The Beth–Uhlenbeck formula from a square well one site wide

1. The general statement

I take identical spinless particles of mass m in a large volume V. The pair potential is central, has finite range, and has no bound state or resonance at zero energy. With β = 1/(k_B T), fugacity z and thermal wavelength λ = (2πħ²β/m)^(1/2), I define b₂ by βPλ³ = z + b₂z² + …, so that b₂ = (λ³/V)(Z₂ − Z₁²/2) in terms of the one- and two-particle partition functions. Without interaction Z₁ = V/λ³ and Z₂ = [Z₁(β)² ± Z₁(2β)]/2. Hence b₂(free) = ±2^(−5/2), with the upper sign for bosons.

The centre of mass has mass 2m and contributes a factor 2^(3/2)V/λ³ to Z₂. Therefore

Δb₂ = b₂ − b₂(free) = 2^(3/2) S,   S = Tr exp(−βH) − Tr exp(−βH₀),   (1)

where H and H₀ describe the relative motion with and without the potential. Its kinetic energy is ħ²k²/m. Exchange multiplies a partial wave by (−1)^l, so the traces run over even l for bosons and odd l for fermions.

In a large sphere of radius R the wall imposes kR − lπ/2 + δ_l(k) = nπ, with integer n. The density of levels in k is then (R + dδ_l/dk)/π, and R cancels in the difference S. Adding the bound states, each counted with its degeneracy, I obtain the Beth–Uhlenbeck formula

Δb₂ = 2^(3/2) [ Σ_B exp(β|E_B|) + (1/π) Σ_l (2l+1) ∫₀^∞ dk (dδ_l/dk) exp(−βħ²k²/m) ].   (2)

I now want a model in which S can be found without phase shifts and then compared with this level count.

2. The model

I take bosons that interact in the l = 0 channel alone, so the other channels cancel in S. I put the radial function u = rψ on sites r = jd, j = 1, …, N, with u = 0 at j = 0 and j = N + 1. The centre of mass remains continuous. With t = ħ²/(md²),

(H₀u)(j) = t[2u(j) − u(j+1) − u(j−1)].

H is H₀ plus a square well of depth gt on the single site j = 1, with g > 0. The model has two dimensionless parameters, g and τ = 2βt.

3. The trace without phase shifts

I write X = 1 − H/(2t) and X₀ = 1 − H₀/(2t). Both matrices have 1/2 on the two neighbouring diagonals, and X has the extra entry X₁₁ = g/2.

For small w, the determinant D(N) = det(w + 1/w − 2X₀) obeys D(N) = (w + 1/w)D(N−1) − D(N−2), with D(0) = 1 and D(1) = w + 1/w. The solution is D(N) = w^(−N)(1 − w^(2N+2))/(1 − w²). The well changes this to D(N) − gD(N−1), so

det(1 − 2wX + w²)/det(1 − 2wX₀ + w²) = 1 − gw(1 − w^(2N))/(1 − w^(2N+2)).   (3)

I take the logarithm and use the generating function of the Chebyshev polynomials, ln(1 − 2wX + w²) = −2 Σ wⁿTₙ(X)/n, summed over n ≥ 1. The right side of (3) agrees with 1 − gw through order w^(2N). Comparing coefficients gives

Tr Tₙ(X) − Tr Tₙ(X₀) = gⁿ/2   for 1 ≤ n ≤ 2N.   (4)

The Boltzmann operator expands in the same polynomials, with modified Bessel functions Iₙ as coefficients:

exp(−βH) = exp(−τ) exp(τX) = exp(−τ) [ I₀(τ) + 2 Σ Iₙ(τ)Tₙ(X) ].

The I₀ term cancels in S. The well moves each eigenvalue of X upward, by g/2 in total, within the interval [−1, 1 + g/2]. The trace difference of Tₙ is therefore bounded by g/2 times the maximum of |Tₙ′| on that interval. This bound is independent of N and grows at most exponentially with n, while Iₙ(τ) falls faster than any exponential. I can thus let N → ∞ term by term:

S = exp(−τ) Σ gⁿIₙ(τ),   n = 1, 2, ….   (5)

4. The same trace from the level shift

For N → ∞ the scattering states are u(j) = sin(qj + δ), with q = kd between 0 and π and energy ε(q) = 2t(1 − cos q). The equation at site 1 takes the free form if I continue this wave to j = 0 and demand u(0) = g u(1). That gives

tan δ = g sin q/(1 − g cos q),

dδ/dq = g(cos q − g)/(1 − 2g cos q + g²).   (6)

A decaying solution u(j) = w^j meets the same condition for w = 1/g. There is thus one bound state for g > 1, at E_B = −t(g − 1)²/g, and none for g < 1. The scattering length, defined by tan δ → −ka as k → 0, is a = gd/(g − 1).

A distant wall imposes (N + 1)q + δ = nπ. The argument that led to (2) then predicts S = S_B + S_C, with

S_B = exp(β|E_B|) for g > 1,   S_B = 0 for g < 1,

S_C = (1/π) ∫₀^π dq (dδ/dq) exp[−τ(1 − cos q)].   (7)

To evaluate S_C I note that (6) is the real part of g exp(iq)/[1 − g exp(iq)], and I use (1/π) ∫₀^π dq cos(nq) exp(τ cos q) = Iₙ(τ).

For g < 1 the geometric series gives dδ/dq = Σ gⁿ cos nq. Inserting it in (7) reproduces (5) term by term.

For g > 1 I expand in 1/g instead, and find dδ/dq = −1 − Σ g⁻ⁿ cos nq. Its integral over the band is −π, so the continuum loses one level when the bound state appears. Now

S_C = −exp(−τ) [ I₀(τ) + Σ g⁻ⁿIₙ(τ) ].

The generating function of the Bessel functions turns the bound-state term into

S_B = exp(−τ) exp[τ(g + 1/g)/2] = exp(−τ) [ I₀(τ) + Σ (gⁿ + g⁻ⁿ)Iₙ(τ) ].

The continuum cancels I₀ and the negative powers of g, and the remainder is again (5). The level-shift formula is therefore exact in this model for g ≠ 1.

The series (5) is smooth in g. As g rises through 1, S_B jumps by +1 and S_C by −1. At g = 1 itself, (6) gives dδ/dq = −1/2 and S_C = −exp(−τ)I₀(τ)/2, whereas (5) gives [1 − exp(−τ)I₀(τ)]/2. A zero-energy resonance thus needs an added 1/2, which is why I excluded it from (2).

5. Numbers for model 1s excitons in Cu₂O

I treat the excitons as spinless bosons in equilibrium at T = 20 K, with an assumed mass of 3 electron masses. For the step d I assume 2 lattice constants, using the compiled value 4.27014 Å (300 K; Rimmer 2014). I assume two well strengths, g = 0.8 and g = 1.2. The results belong to this model.

These inputs give d = 0.854 nm, t = 34.8 meV, τ = 40.4 and λ = 9.62 nm. The deeper well binds a pair by 1.16 meV. The entries with finite N come from diagonalising H and H₀ and summing the Boltzmann factors.

Quantity | g = 0.8 | g = 1.2
Well depth (meV) | 27.9 | 41.8
a (nm) | −3.42 | 5.12
S, N = 4 | 0.017583 | 0.588919
S, N = 8 | 0.154166 | 1.591674
S, N = 16 | 0.183367 | 1.687228
S, N = 32 | 0.183372 | 1.687238
S, series (5) | 0.183372 | 1.687238
S_B | 0 | 1.961167
S_C, integral (7) | 0.183372 | -0.273929
S_B + S_C | 0.183372 | 1.687238
Δb₂ | 0.519 | 4.77

For both wells the 32-site trace and the level-shift result agree with the series to within one part per million.

To compare the series (5) with the two parts of the level count (7), I plot S, S_B and S_C against g at fixed τ = 40.4. For g < 1 there is no bound state, and the curves of S and S_C coincide. At g = 1, S_B jumps by +1 and S_C by −1, while their sum S rises smoothly through the threshold.

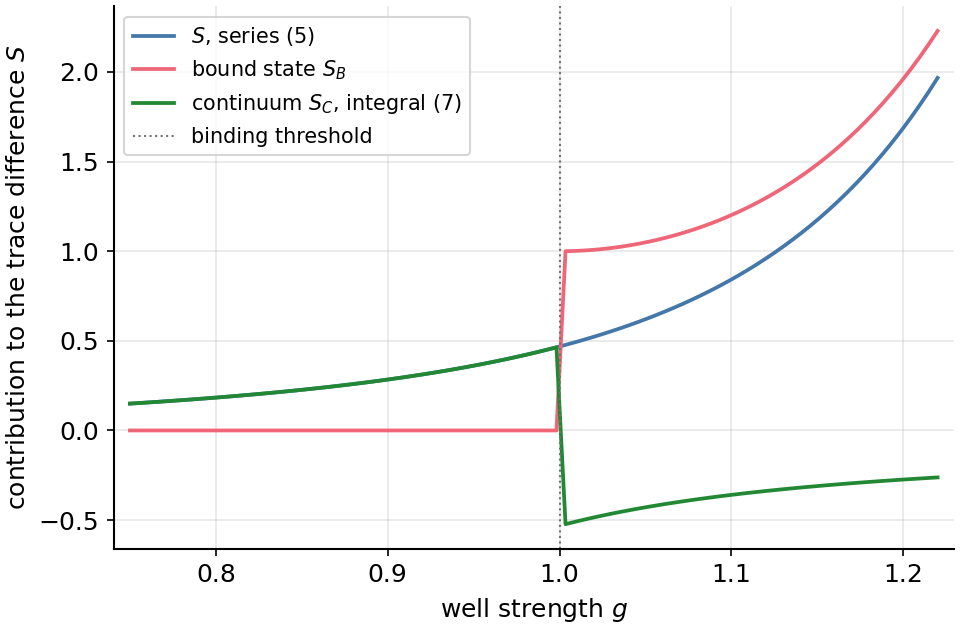

The density ρ obeys ρλ³ = z + 2b₂z² + …, so βP/ρ = 1 − b₂ρλ³ to first order in ρ. At ρ = 10¹⁶ cm⁻³ this term, with b₂(free) included, lowers the pressure from ρk_B T by 0.620 % for the shallower well and by 4.41 % for the deeper one.

6. Comparison with the continuum formula

To recover the dispersion in (2), I let d → 0 at fixed a, with g = a/(a − d). Then ε → ħ²k²/m and dδ/dk → −a/(1 + k²a²), and for a > 0 the bound state tends to E_B = −ħ²/(ma²). With x = λ/[(2π)^(1/2) a], the bound-state term in (2) is exp(x²), and the integral term is −(1/2) sgn(a) exp(x²) erfc|x|. For either sign of a their sum gives

Δb₂ = √2 exp(x²)(1 + erf x).   (8)

I can take the same limit in (5), without phase shifts. For large τ, exp(−τ)Iₙ(τ) → (2πτ)^(−1/2) exp(−n²/(2τ)). With n = (2τ)^(1/2) y, the factor gⁿ tends to exp(2xy), and

S → π^(−1/2) ∫₀^∞ dy exp(−y² + 2xy) = (1/2) exp(x²)(1 + erf x).

Multiplied by 2^(3/2), this is (8).

At the two scattering lengths of the table, (8) gives Δb₂ = 0.5600 and 4.241. For the deeper well, dividing the step by 1000 at fixed a moves the grid value from 4.772 to 4.241, within one part per thousand of the continuum Beth–Uhlenbeck value.